# Copper etching that speeds itself up: a cupric chloride bath with excess oxidizer

## Problem

A plate carries a blanket copper film on one face. It lies in a stirred cupric chloride bath through which air is bubbled. Cupric ions dissolve the metal, and dissolved oxygen turns the cuprous product back into cupric ions. The bath thus gains etchant as it etches.

The data describe a model bath and a model film. Entries marked "assumed" are model parameters, so the results that use them belong to the model.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Bath volume | $V$ | 500 cm³ | given |
| Exposed copper area | $A$ | 500 cm² | given |
| Initial Cu(II) concentration | $c_0$ | 50 mol/m³ | given |
| Film thickness | $d_f$ | 10 µm | given |
| Initial acid (H⁺) concentration | $c_H$ | 3000 mol/m³ | given |
| Largest oxygen supply to the liquid | $S$ | 2 × 10⁻⁴ mol/s | given |
| Molar volume of the film | $V_m$ | 7 cm³/mol | assumed |
| Etch coefficient | $k$ | 10 µm/s | assumed |
| Cu(I) oxidation rate constant, for part 5 | $r$ | 0.05 s⁻¹ | assumed |

1. Derive the Cu(II) concentration $c(t)$ and the etched depth $d(t)$ for rapid reoxidation.
2. Find the time to clear the film, and the concentration and etch rate at that moment.
3. Compare this time with that of a bath held at $c_0$. Decide whether the same bath without oxidizer could clear the film.
4. A second, identical plate follows the first in the same liquid. Find its clearing time, and check the acid and oxygen budgets for both plates.
5. Replace rapid reoxidation by the finite rate constant $r$ and find the new clearing time of the first plate.

## Premises and conventions

- The liquid is well mixed, and $V$, $A$ and $k$ stay constant. The film recedes uniformly.
- The metal dissolves by reaction with Cu(II) alone. The flux $J = kc$ counts moles of metallic copper removed per unit area and time.
- Chloride keeps all Cu(I) in solution. The bath contains no Cu(I) at $t=0$.
- Acid and oxygen remain available throughout.

Chloride ligands are left out of the reaction equations, since they do not change the electron count:

$$\mathrm{Cu + Cu(II) \rightarrow 2\,Cu(I)}$$

$$\mathrm{2\,Cu(I) + \tfrac12 O_2 + 2H^+ \rightarrow 2\,Cu(II) + H_2O}$$

Their sum is

$$\mathrm{Cu + \tfrac12 O_2 + 2H^+ \rightarrow Cu(II) + H_2O}$$

One Cu(II) ion is spent and two are returned, so each dissolved copper atom adds one Cu(II) ion to the bath.

## Solution

### 1. Concentration and depth

Let $u$ be the Cu(I) concentration. Each mole of metal that dissolves adds one mole to the total dissolved copper, whatever its oxidation state:

$$V\frac{d(c+u)}{dt} = kAc$$

Rapid reoxidation means $u \to 0$, which leaves

$$\frac{dc}{dt} = \frac{c}{\tau}, \qquad \tau = \frac{V}{kA}$$

With $c(0)=c_0$ the solution is

$$c(t) = c_0\,e^{t/\tau} = c_0\exp\!\left(\frac{kAt}{V}\right)$$

The surface recedes at the speed $V_m J = V_m k c$. Integration from zero depth gives

$$d(t) = V_m k c_0\int_0^t e^{t'/\tau}\,dt' = V_m k c_0\,\tau\left(e^{t/\tau}-1\right)$$

Since $k\tau = V/A$, this becomes

$$d(t) = d_*\left(e^{t/\tau}-1\right), \qquad d_* = \frac{V_m c_0 V}{A}$$

The length $d_*$ is the thickness of copper that contains as many moles as the Cu(II) initially in the bath. The coefficient $k$ sets the time scale but does not enter $d_*$.

### 2. Clearing the first plate

**Time scale.** With $k$ written in cm/s,

$$\tau = \frac{500\ \mathrm{cm^3}}{(0.001\ \mathrm{cm/s})(500\ \mathrm{cm^2})} = 1000\ \mathrm{s}$$

**Depth scale.** The ratio $V/A$ is 0.01 m. Since 1 cm³/m² equals 1 µm,

$$d_* = (7\ \mathrm{cm^3/mol})(50\ \mathrm{mol/m^3})(0.01\ \mathrm{m}) = 3.50\ \mathrm{\mu m}$$

**Clearing time.** Define the dimensionless thickness

$$q = \frac{d_f}{d_*} = \frac{10\ \mathrm{\mu m}}{3.50\ \mathrm{\mu m}} = 2.86$$

Setting $d(t_1)=d_f$ gives $e^{t_1/\tau}=1+q$, hence

$$t_1 = \tau\ln(1+q) = (1000\ \mathrm{s})\ln(1+2.86) = 1350\ \mathrm{s}$$

**Final concentration.** At $t_1$,

$$c_1 = c_0(1+q) = 193\ \mathrm{mol/m^3}$$

A copper balance checks this value. The film contains

$$n = \frac{A d_f}{V_m} = 0.0714\ \mathrm{mol}$$

Dividing by $V$ gives an increase of 143 mol/m³. Added to the initial 50 mol/m³, it reproduces $c_1$.

**Etch rate.** The rate $V_m k c$ starts at 3.50 nm/s and reaches 13.5 nm/s at clearing. Both the rate and the concentration grow by the factor $1+q = 3.86$.

The acceleration also shows in how the time is divided. The first half of the thickness takes $\tau\ln(1+q/2) = 887$ s, and the second half takes 463 s.

### 3. Two comparison baths

**Bath held at $c_0$.** If the Cu(II) concentration is kept at its initial value, the rate stays at $V_m k c_0 = d_*/\tau$. The clearing time is then

$$t_{\mathrm{held}} = \frac{d_f}{V_m k c_0} = q\tau = 2857\ \mathrm{s}$$

This is 2.12 times $t_1$. Using the initial rate for the whole etch would therefore leave the plate in the bath long after its copper had gone.

**Bath without oxidizer.** Cu(II) is now consumed and not returned, so $dc/dt=-c/\tau$. With the same flux law,

$$c(t)=c_0e^{-t/\tau}, \qquad d(t)=d_*\left(1-e^{-t/\tau}\right)$$

The depth approaches $d_* = 3.50$ µm, which is less than the film thickness of 10 µm. Without reoxidation the film cannot be cleared, however long the plate stays in the bath.

The same length $d_*$ thus has two roles. It limits the depth in the bath without oxidizer, and it marks the depth at which the regenerated bath has doubled its Cu(II) concentration.

Time $t$ runs along the horizontal axis of the plot, which shows the etched depth in the regenerated bath with rapid reoxidation and in the two comparison baths, all with $c_0 = 50$ mol/m³ at the start and $\tau = 1000$ s. The three curves leave the origin with the same slope, then the regenerated bath speeds up, the held bath keeps its rate, and the bath without oxidizer levels off below the film thickness. The first two curves turn flat at $d_f$, where the film has cleared.

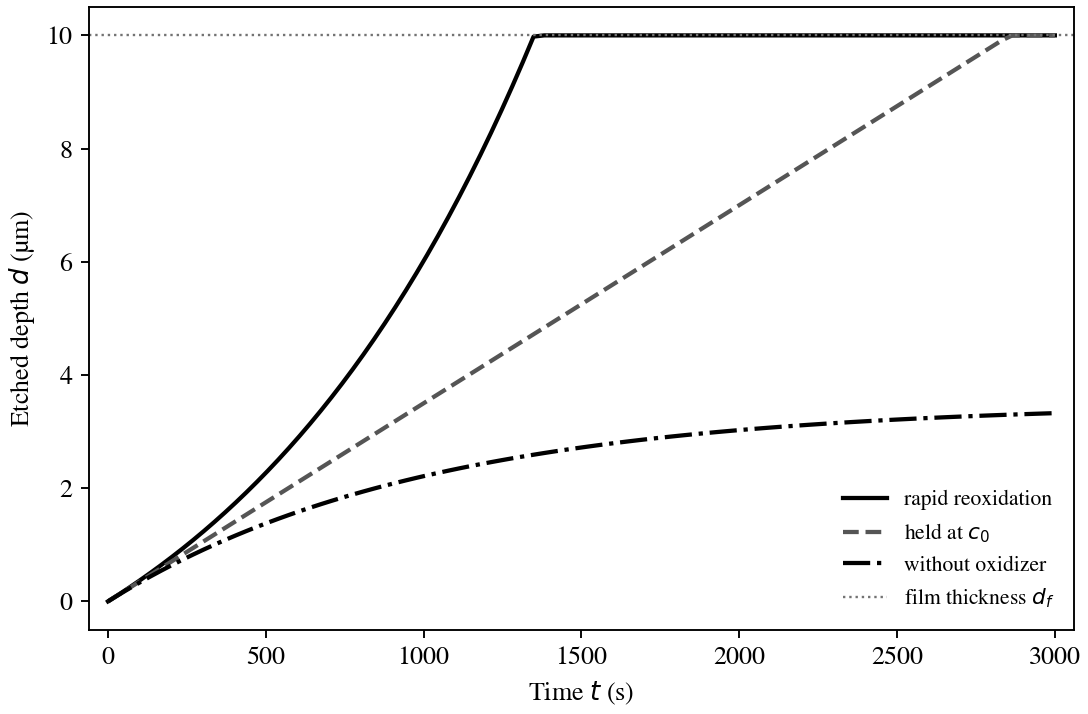

### 4. The second plate and the budgets

The second plate meets a bath that starts at $c_1=c_0(1+q)$. After it has cleared, a second film's copper has been added:

$$c_2=c_0(1+2q)=336\ \mathrm{mol/m^3}$$

The concentration still grows as $e^{t/\tau}$, so the time needed is

$$t_2=\tau\ln\frac{c_2}{c_1}=\tau\ln\frac{1+2q}{1+q}=554\ \mathrm{s}$$

The second plate clears in 41 percent of the time of the first. A fixed etch time taken from the first plate would overetch the second by 796 s.

**Acid.** The summed reaction uses two moles of H⁺ per mole of copper. Two plates therefore consume $4n=0.286$ mol. The bath starts with $c_HV=1.50$ mol, so the acid suffices.

**Oxygen.** The summed reaction uses half a mole of O₂ per mole of copper, so the demand at any moment is $kcA/2$. It rises with $c$ and peaks as the second film clears, at 8.39 × 10⁻⁵ mol/s. This lies below the largest supply of 2 × 10⁻⁴ mol/s, so the supply can meet the demand for both plates.

### 5. Finite reoxidation rate

Let Cu(I) be oxidized at the rate $ru$ per unit volume. The two balances are

$$\frac{dc}{dt}=-\frac{c}{\tau}+ru, \qquad \frac{du}{dt}=\frac{2c}{\tau}-ru$$

Introduce the scaled variables

$$x=\frac{t}{\tau}, \qquad \rho=r\tau, \qquad s=\frac{c+u}{c_0}$$

Adding the balances gives $ds/dx=c/c_0$, and therefore $u/c_0=s-ds/dx$. Inserting both into the first balance yields

$$\frac{d^2s}{dx^2}+(1+\rho)\frac{ds}{dx}-\rho s=0, \qquad s(0)=1,\quad \left.\frac{ds}{dx}\right|_{0}=1$$

The exponents of the solution are

$$\mu_\pm=\frac{-(1+\rho)\pm\sqrt{(1+\rho)^2+4\rho}}{2}$$

One is positive and one is negative, because their product is $-\rho$. The initial conditions fix the coefficients:

$$s(x)=\frac{(1-\mu_-)e^{\mu_+x}+(\mu_+-1)e^{\mu_-x}}{\mu_+-\mu_-}$$

All copper removed from the film is in solution as Cu(I) or Cu(II), so $d=d_*(s-1)$. The film clears when $s=1+q$.

For the assumed $r$,

$$\rho=(0.05\ \mathrm{s^{-1}})(1000\ \mathrm{s})=50, \qquad \mu_+=0.962$$

Solving $s(x)=1+q$ numerically gives $x=1.402$. The clearing time is

$$t_1'=x\tau=1402\ \mathrm{s}$$

This is 3.9 percent longer than the rapid-reoxidation result.

For large $\rho$, expansion of the square root gives

$$\mu_+=1-\frac{2}{\rho}+O(\rho^{-2})$$

The growth rate $\mu_+/\tau$ therefore tends to $1/\tau=kA/V$, as found in part 1. The condition for rapid reoxidation is $r\tau\gg1$: Cu(I) must be oxidized in a time much shorter than the growth time of the bath.

## Results

| Case | Clearing time |
|---|---|
| First plate, rapid reoxidation | 1350 s |
| First plate, finite $r$ | 1402 s |
| Second plate, rapid reoxidation | 554 s |
| Bath held at $c_0$ | 2857 s |
| Bath without oxidizer | film never clears |

For rapid reoxidation, under the stated premises,

$$c=c_0e^{kAt/V}, \qquad d=V_mc_0\frac{V}{A}\left(e^{kAt/V}-1\right)$$